\section*{The Breit $g$ factor of the bound electron}

\subsection*{Premises and conventions}

SI units. The electron has mass $m$ and charge $-e$, with $e>0$. It obeys the Dirac equation with minimal coupling to classical static fields. The nucleus is a fixed point charge $Ze$ without magnetic moment. In a uniform field $\mathbf B=B\hat{\mathbf z}$ the Hamiltonian is $H_0+H'$,
\begin{equation}\label{eq:H}
H_0=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2+V(r),\qquad
H'=ec\,\boldsymbol\alpha\cdot\mathbf A,\qquad
\mathbf A=\tfrac12\,\mathbf B\times\mathbf r ,
\end{equation}
in the standard representation
\begin{equation}
\boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\qquad
\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.
\end{equation}
Plain $\alpha$ is the fine-structure constant. $E$ is a bound-state eigenvalue of $H_0$, rest energy included. Scaled quantities:
\begin{equation}
\lambda=\frac{\hbar}{mc},\qquad x=\frac r\lambda,\qquad
\varepsilon=\frac{E}{mc^2},\qquad v=\frac{V}{mc^2}=-\frac{\zeta}{x},\qquad \zeta=Z\alpha ,
\end{equation}
with $0<\zeta<1$. Angular momenta are in units of $\hbar$, so $\mathbf L=-i\,\mathbf r\times\nabla$ and $\mathbf J=\mathbf L+\boldsymbol\sigma/2$ on each two-component spinor. The $g$ factor is defined by the energy shift of first order in $B$,
\begin{equation}\label{eq:gdef}
\Delta E=g\,\mu_B B\,m_j,\qquad \mu_B=\frac{e\hbar}{2m},
\end{equation}
where $m_j$ is the eigenvalue of $J_z$.

\subsection*{Problem 1. The unperturbed states}

Label the two-component eigenfunctions of $\mathbf J^2$, $J_z$, $\mathbf L^2$ by the eigenvalue of $\boldsymbol\sigma\cdot\mathbf L$. Reduce $H_0\psi=E\psi$ to two radial equations.

\paragraph{Solution.}
From $\mathbf J^2=\mathbf L^2+\boldsymbol\sigma\cdot\mathbf L+3/4$, the eigenvalue of $\boldsymbol\sigma\cdot\mathbf L$ is $l$ for $j=l+1/2$ and $-(l+1)$ for $j=l-1/2$. Write the normalised spinor harmonics as $\chi_\kappa$, with $m_j$ suppressed:
\begin{equation}\label{eq:kappa}
\boldsymbol\sigma\cdot\mathbf L\,\chi_\kappa=-(\kappa+1)\chi_\kappa,\qquad
\kappa=\begin{cases}-(l+1), & j=l+\tfrac12,\\ l, & j=l-\tfrac12.\end{cases}
\end{equation}
In both cases
\begin{equation}\label{eq:jl}
|\kappa|=j+\tfrac12,\qquad j(j+1)=\kappa^2-\tfrac14,\qquad l(l+1)=\kappa(\kappa+1).
\end{equation}
Thus $\chi_\kappa$ and $\chi_{-\kappa}$ share $j$ and have opposite parity. The operator $\boldsymbol\sigma\cdot\hat{\mathbf r}$ commutes with $\mathbf J$, is odd under inversion and has unit square. It therefore exchanges the two harmonics up to a phase, which we fix by
\begin{equation}\label{eq:flip}
\boldsymbol\sigma\cdot\hat{\mathbf r}\,\chi_{\kappa}=-\chi_{-\kappa}.
\end{equation}
The Pauli product rule gives $(\boldsymbol\sigma\cdot\hat{\mathbf r})(\boldsymbol\sigma\cdot\mathbf p)=-i\hbar(\partial_r-\boldsymbol\sigma\cdot\mathbf L/r)$. Multiply from the left by $\boldsymbol\sigma\cdot\hat{\mathbf r}$ and use \eqref{eq:kappa} and \eqref{eq:flip}. For a radial function $u(r)$,
\begin{equation}
\boldsymbol\sigma\cdot\mathbf p\;\frac{u}{r}\,\chi_\kappa
=\frac{i\hbar}{r}\left(\frac{du}{dr}+\frac{\kappa}{r}\,u\right)\chi_{-\kappa}.
\end{equation}
Hence the ansatz
\begin{equation}\label{eq:psi}
\psi=\frac{1}{\lambda^{3/2}\,x}\begin{pmatrix}P(x)\,\chi_\kappa\\ i\,Q(x)\,\chi_{-\kappa}\end{pmatrix},\qquad
\int_0^\infty(P^2+Q^2)\,dx=1,
\end{equation}
separates the equation. With a prime for $d/dx$, the lower and upper rows give
\begin{align}
P'&=-\frac{\kappa}{x}\,P+(\varepsilon-v+1)\,Q,\label{eq:P}\\
Q'&=\frac{\kappa}{x}\,Q-(\varepsilon-v-1)\,P.\label{eq:Q}
\end{align}
The coefficients are real, and we take $P$ and $Q$ real. Bound states are the solutions that vanish at the origin as $x^{\sqrt{\kappa^2-\zeta^2}}$ and decay exponentially at infinity. Their energies are given by the Sommerfeld formula,
\begin{equation}\label{eq:somm}
\varepsilon=\left[1+\frac{\zeta^2}{(n-\delta_\kappa)^2}\right]^{-1/2},\qquad
\delta_\kappa=|\kappa|-\sqrt{\kappa^2-\zeta^2},
\end{equation}
with integer $n\ge|\kappa|$ for $\kappa<0$ and $n>\kappa$ for $\kappa>0$.

\subsection*{Problem 2. The first-order shift}

Show that $H'$ is diagonal within each degenerate level in the basis \eqref{eq:psi}. Write $g$ as the product of an angular and a radial integral.

\paragraph{Solution.}
Cyclic permutation of the triple product in \eqref{eq:H} gives
\begin{equation}
H'=\tfrac12\,ecB\,(\mathbf r\times\boldsymbol\alpha)_z .
\end{equation}
For $0<\zeta<1$ the defect $\delta_\kappa$ lies between 0 and 1 and decreases strictly with $|\kappa|$. By \eqref{eq:somm}, a level therefore fixes both $n$ and $|\kappa|$. Its states differ in $m_j$ or in the sign of $\kappa$.

$H'$ is the $z$ component of a vector operator, so it commutes with $J_z$ and does not connect different $m_j$. The parity operator is $\beta$ times inversion, and the state \eqref{eq:psi} has parity $(-1)^l$, with $l$ that of the upper component. Both $\mathbf r$ and $\boldsymbol\alpha$ are odd, so $H'$ is even and does not connect $\kappa$ with $-\kappa$. The first-order shift is thus the expectation value of $H'$.

The matrix $\boldsymbol\alpha$ couples upper and lower components. The two cross terms are complex conjugates, because $(\hat{\mathbf r}\times\boldsymbol\sigma)_z$ is Hermitian. Let $\langle\kappa|\cdots|\kappa'\rangle$ denote the angular matrix element between $\chi_\kappa$ and $\chi_{\kappa'}$ at equal $m_j$. With $r=\lambda x$,
\begin{equation}\label{eq:CR}
\Delta E=ec\lambda B\,C\,R,\qquad
C=\operatorname{Re}\,\langle\kappa|\,i(\hat{\mathbf r}\times\boldsymbol\sigma)_z\,|{-\kappa}\rangle,\qquad
R=\int_0^\infty x\,PQ\,dx .
\end{equation}
Since $ec\lambda=2\mu_B$, comparison with \eqref{eq:gdef} yields
\begin{equation}\label{eq:gCR}
g=\frac{2\,C\,R}{m_j}.
\end{equation}

\subsection*{Problem 3. The angular integral}

Express $C$ through expectation values of $\sigma_z$ and evaluate it for arbitrary $\kappa$ and $m_j$.

\paragraph{Solution.}
The Pauli commutation relations give
\begin{equation}
[\sigma_z,\boldsymbol\sigma\cdot\hat{\mathbf r}]
=2i\,(\hat r_x\sigma_y-\hat r_y\sigma_x)=2i\,(\hat{\mathbf r}\times\boldsymbol\sigma)_z .
\end{equation}
Insert this in $C$. By \eqref{eq:flip}, let $\boldsymbol\sigma\cdot\hat{\mathbf r}$ act to the right in one term of the commutator and to the left in the other:
\begin{equation}\label{eq:Cdiff}
C=\tfrac12\left[\langle-\kappa|\sigma_z|{-\kappa}\rangle-\langle\kappa|\sigma_z|\kappa\rangle\right].
\end{equation}
Within a multiplet of fixed $j$, the projection theorem for vector operators replaces $\sigma_z$ by $J_z\,\langle\boldsymbol\sigma\cdot\mathbf J\rangle/[j(j+1)]$. By \eqref{eq:kappa}, the operator $\boldsymbol\sigma\cdot\mathbf J=\boldsymbol\sigma\cdot\mathbf L+3/2$ has the eigenvalue $1/2-\kappa$. So
\begin{equation}\label{eq:sz}
\langle\kappa|\sigma_z|\kappa\rangle=\frac{(\tfrac12-\kappa)\,m_j}{j(j+1)} .
\end{equation}
Reversing $\kappa$ leaves $j$ unchanged. The terms with $1/2$ cancel in \eqref{eq:Cdiff}, and
\begin{equation}\label{eq:gR}
C=\frac{\kappa\,m_j}{j(j+1)},\qquad g=\frac{2\kappa}{j(j+1)}\,R .
\end{equation}
The factor $m_j$ has dropped out of $g$. At first order a multiplet splits into $2j+1$ equally spaced sublevels.

\subsection*{Problem 4. The radial integral}

Without solving the radial equations, express $R$ through the expectation value of $\beta$.

\paragraph{Solution.}
Define
\begin{equation}
S=P^2+Q^2,\qquad D=P^2-Q^2,\qquad
\int_0^\infty S\,dx=1,\qquad \int_0^\infty D\,dx=\langle\beta\rangle .
\end{equation}
Multiply \eqref{eq:P} by $2P$ and \eqref{eq:Q} by $2Q$, and add. The terms with $\varepsilon-v$ cancel:
\begin{equation}\label{eq:S}
S'=-\frac{2\kappa}{x}\,D+4PQ .
\end{equation}
Multiply by $x$ and integrate. Since $xS$ vanishes at both ends, integration by parts turns the left side into $-1$. Hence $-1=-2\kappa\langle\beta\rangle+4R$, or
\begin{equation}\label{eq:R}
R=\tfrac12\left(\kappa\langle\beta\rangle-\tfrac12\right).
\end{equation}
With \eqref{eq:gR},
\begin{equation}\label{eq:gbeta}
g=\frac{\kappa}{j(j+1)}\left(\kappa\langle\beta\rangle-\tfrac12\right).
\end{equation}
The form of $v$ did not enter \eqref{eq:S}. The potential acts on $g$ through the single number $\langle\beta\rangle=1-2w$, where $w=\int_0^\infty Q^2\,dx$ is the weight of the lower component.

\subsection*{Problem 5. The virial theorem and the Breit formula}

Show that $\langle\beta\rangle=\varepsilon$ for every bound state of the Coulomb potential. Deduce $g$ in terms of the energy.

\paragraph{Solution.}
Two further bilinear relations follow from \eqref{eq:P} and \eqref{eq:Q}:
\begin{align}
D'&=-\frac{2\kappa}{x}\,S+4(\varepsilon-v)\,PQ,\label{eq:D}\\
(PQ)'&=S-(\varepsilon-v)\,D.\label{eq:PQ}
\end{align}
Combine \eqref{eq:S} and \eqref{eq:D} so that the product $PQ$ cancels, and compare with \eqref{eq:PQ}:
\begin{equation}\label{eq:comb}
x\left[(\varepsilon-v)\,S'-D'\right]=2\kappa\left[S-(\varepsilon-v)\,D\right]=2\kappa\,(PQ)' .
\end{equation}
Now consider
\begin{equation}
W=x\left[(\varepsilon-v)\,S-D\right]-2\kappa\,PQ .
\end{equation}
In $W'$ the terms containing $S'$, $D'$ and $(PQ)'$ cancel by \eqref{eq:comb}. There remains
\begin{equation}
W'=\left[\varepsilon-(xv)'\right]S-D .
\end{equation}
At the origin $xv$ is bounded and $P$, $Q$ vanish. At infinity $P$, $Q$ decay exponentially. So $W$ vanishes at both ends, and integration gives the virial theorem
\begin{equation}
\langle\beta\rangle=\varepsilon-\int_0^\infty (xv)'\,S\,dx .
\end{equation}
For the Coulomb potential $xv=-\zeta$ is constant, and the integral is zero:
\begin{equation}\label{eq:beta}
\langle\beta\rangle=\varepsilon,\qquad w=\tfrac12(1-\varepsilon).
\end{equation}
Insertion in \eqref{eq:gbeta} gives the Breit formula,
\begin{equation}\label{eq:breit}
\boxed{\;g=\frac{\kappa}{j(j+1)}\left(\frac{\kappa E}{mc^2}-\frac12\right)\;}
\end{equation}
Its premises are the Hamiltonian \eqref{eq:H}, a fixed point nucleus with $0<Z\alpha<1$, and first order in $B$. No expansion in $Z\alpha$ was made.

\subsection*{Problem 6. The Land\'e limit and the binding correction}

(a) Show that $E=mc^2$ in \eqref{eq:breit} returns the Land\'e factor, defined as the $g$ factor of the two-component Zeeman operator $\mu_BB\,(L_z+\sigma_z)$. (b) Find the sign and the leading term of the binding correction. (c) Evaluate $g$ for the states with $n=2$.

\paragraph{Solution.}
(a) Put $\varepsilon=1$ and factorise $j(j+1)=(\kappa-1/2)(\kappa+1/2)$:
\begin{equation}\label{eq:lande}
g_L=\frac{\kappa\,(\kappa-\tfrac12)}{\kappa^2-\tfrac14}=\frac{2\kappa}{2\kappa+1}.
\end{equation}
On the two-component side, $L_z+\sigma_z=J_z+\sigma_z/2$. By \eqref{eq:sz} and \eqref{eq:jl}, its expectation value divided by $m_j$ is
\begin{equation}
1+\frac{\tfrac12-\kappa}{2j(j+1)}
=1+\frac{j(j+1)-l(l+1)+\tfrac34}{2j(j+1)}
=1-\frac{1}{2\kappa+1}.
\end{equation}
The middle form is the Land\'e factor for spin $1/2$ and spin $g$ factor 2. The last form equals \eqref{eq:lande}.

(b) Equation \eqref{eq:breit} is linear in $\varepsilon$, so
\begin{equation}\label{eq:corr}
g-g_L=-\frac{\kappa^2}{j(j+1)}\,(1-\varepsilon)=-\frac{2\kappa^2}{j(j+1)}\,w .
\end{equation}
By \eqref{eq:somm} a bound state has $\varepsilon<1$. Binding therefore lowers $g$ for either sign of $\kappa$, in proportion to the weight of the lower component. Since $\delta_\kappa=O(\zeta^2)$, the expansion of \eqref{eq:somm} is $1-\varepsilon=\zeta^2/(2n^2)+O(\zeta^4)$, and
\begin{equation}
g=g_L-\frac{\kappa^2}{j(j+1)}\,\frac{\zeta^2}{2n^2}+O(\zeta^4).
\end{equation}

(c) Write $\gamma=\sqrt{1-\zeta^2}$. For $n=2$, equation \eqref{eq:somm} gives $\varepsilon=\sqrt{(1+\gamma)/2}$ at $|\kappa|=1$ and $\varepsilon=\sqrt{1-\zeta^2/4}$ at $\kappa=-2$. With $\kappa=-1,\,1,\,-2$ in turn,
\begin{align}
g(2s_{1/2})&=\tfrac23\left(\sqrt{2(1+\gamma)}+1\right)=2-\tfrac16\zeta^2+O(\zeta^4),\\
g(2p_{1/2})&=\tfrac23\left(\sqrt{2(1+\gamma)}-1\right)=\tfrac23-\tfrac16\zeta^2+O(\zeta^4),\\
g(2p_{3/2})&=\tfrac4{15}\left(2\sqrt{4-\zeta^2}+1\right)=\tfrac43-\tfrac2{15}\zeta^2+O(\zeta^4).
\end{align}
The two states with $j=1/2$ share $\varepsilon$ and $\kappa^2$. They thus share the binding correction, and their $g$ factors differ by $4/3$ for every allowed $\zeta$.

\subsection*{Problem 7. The ground state by direct integration}

Solve the radial equations for the $1s$ state, $\kappa=-1$. Compute $g$ from \eqref{eq:gR}, without the virial theorem, and compare with \eqref{eq:breit}. Separate the term of order $\zeta^2$ from the remainder.

\paragraph{Solution.}
Try $P=Nx^se^{-bx}$ and $Q=qP$ with constant $q$. In \eqref{eq:P} and \eqref{eq:Q}, divide by $P$ and match the terms in $1/x$ and the constant terms:
\begin{equation}
s-1=q\zeta,\qquad q(s+1)=-\zeta,\qquad b=-q(1+\varepsilon),\qquad qb=\varepsilon-1 .
\end{equation}
The first pair gives $s^2=1-\zeta^2$. The condition at the origin selects $s=\gamma$, so
\begin{equation}
q=-\frac{\zeta}{1+\gamma},\qquad q^2=\frac{1-\gamma}{1+\gamma},\qquad \frac{q}{1+q^2}=-\frac\zeta2 .
\end{equation}
The second pair gives $q^2=(1-\varepsilon)/(1+\varepsilon)$. Hence $\varepsilon=\gamma$ and $b=\zeta$, in agreement with \eqref{eq:somm} at $n=1$.

The radial density $S$ is proportional to $x^{2\gamma}e^{-2\zeta x}$. Its first moment is a ratio of gamma functions, in which $N$ cancels:
\begin{equation}
\langle x\rangle=\frac{\Gamma(2\gamma+2)}{2\zeta\,\Gamma(2\gamma+1)}=\frac{2\gamma+1}{2\zeta}.
\end{equation}
Since $PQ=qS/(1+q^2)$,
\begin{equation}
R=-\frac\zeta2\,\langle x\rangle=-\frac{2\gamma+1}{4}.
\end{equation}
For $\kappa=-1$ and $j=1/2$, equation \eqref{eq:gR} reads $g=-8R/3$. Therefore
\begin{equation}\label{eq:g1s}
g_{1s}=\frac23\left(1+2\sqrt{1-(Z\alpha)^2}\right).
\end{equation}
The Breit formula with $\varepsilon=\gamma$ gives $-\tfrac43(-\gamma-\tfrac12)$, the same value. As $\zeta$ runs from 0 to 1, $g_{1s}$ falls monotonically from 2 to $2/3$.

To separate the leading correction, use $1-\gamma=\zeta^2/(1+\gamma)$ twice:
\begin{equation}\label{eq:rem}
g_{1s}=2-\frac43\,\frac{\zeta^2}{1+\gamma}
=2-\frac23\,\zeta^2-\frac23\,\frac{\zeta^4}{(1+\gamma)^2}.
\end{equation}
The remainder is negative, so the truncation $2-\tfrac23\zeta^2$ lies above $g_{1s}$. The ratio of the remainder to the leading correction is $\zeta^2/(1+\gamma)^2=q^2$. For small $\zeta$,
\begin{equation}
g_{1s}=2-\tfrac23(Z\alpha)^2-\tfrac16(Z\alpha)^4+O\!\left((Z\alpha)^6\right).
\end{equation}

The separation \eqref{eq:rem} into leading correction and remainder is illustrated by plotting $g_{1s}$ of \eqref{eq:g1s} against $\zeta=Z\alpha$, together with its truncations after the terms in $\zeta^2$ and $\zeta^4$. All three curves start at the Land\'e value 2, and both truncations lie above the full result. At $\zeta=1/2$ the remainder is only the fraction $q^2=0.072$ of the leading correction, but as $\zeta\to1$ the two become equal: $g_{1s}$ falls to $2/3$, while the truncations reach only $4/3$ and $7/6$.

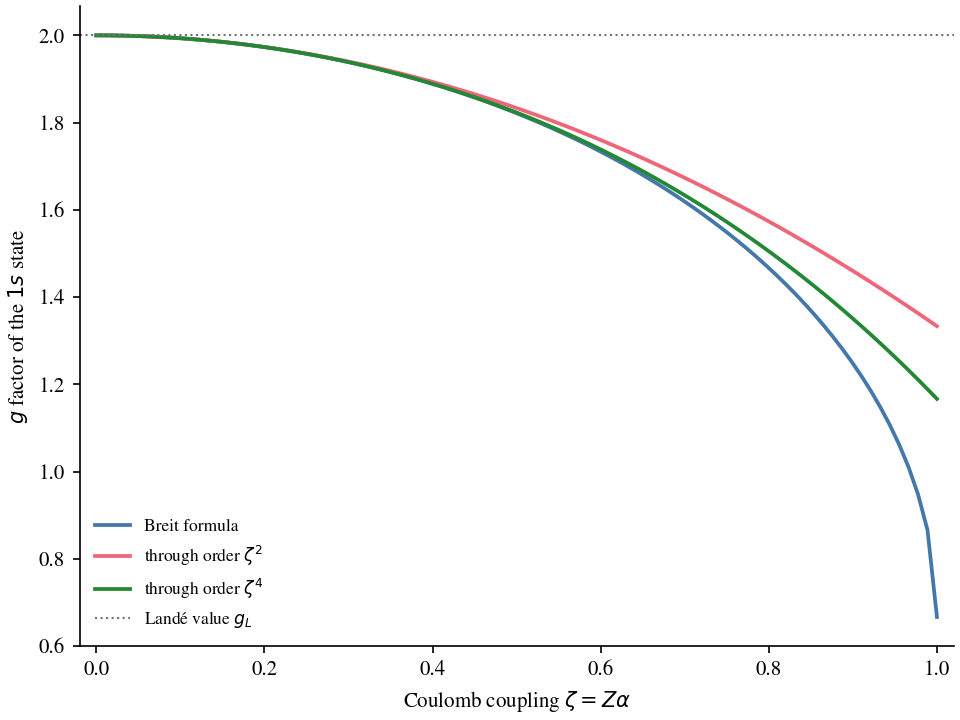

\subsection*{Problem 8. Hydrogen $1s$}

Take $Z=1$ and $B=1$ T, under the premises stated at the start. Find (a) the weight of the lower component and the $g$ factor, (b) the two parts of the binding correction in \eqref{eq:rem}, (c) the Zeeman splitting and the change that binding makes in its frequency.

\paragraph{Solution.}
(a) Here $\zeta=\alpha=0.00729735$, and $\varepsilon=\gamma=0.999973374$. By \eqref{eq:beta} the lower component has the weight
\begin{equation}
w=\tfrac12(1-\gamma)=1.3313 \times 10^{-5}.
\end{equation}
Equation \eqref{eq:g1s} gives
\begin{equation}
g_{1s}=1.999964499.
\end{equation}
The Land\'e value is $g_L=2$. By \eqref{eq:corr} the binding correction is
\begin{equation}
g_{1s}-2=-\tfrac83\,w=-3.55014 \times 10^{-5}.
\end{equation}

(b) The leading correction and the remainder are
\begin{equation}
-\frac23\,\alpha^2=-3.55009 \times 10^{-5},\qquad
-\frac23\,\frac{\alpha^4}{(1+\gamma)^2}=-4.73 \times 10^{-10}.
\end{equation}
Their ratio, remainder over leading term, is $q^2=1.33 \times 10^{-5}$.

(c) By \eqref{eq:gdef} the sublevels $m_j=\pm1/2$ move by $\pm g_{1s}\mu_BB/2$. Since $g_{1s}>0$, the sublevel $m_j=-1/2$ is the lower one. The splitting is
\begin{equation}
h\nu=g_{1s}\,\mu_BB=0.115766\ \mathrm{meV},\qquad
\nu=27.99199\ \mathrm{GHz}.
\end{equation}
The Land\'e value would give $\nu_L=2\mu_BB/h=27.99249$ GHz. At first order in $B$, Coulomb binding thus lowers the Zeeman frequency of the hydrogen $1s$ Dirac electron by
\begin{equation}
\nu_L-\nu=\frac43\left(1-\sqrt{1-\alpha^2}\right)\frac{\mu_BB}{h}=496.9\ \mathrm{kHz}.
\end{equation}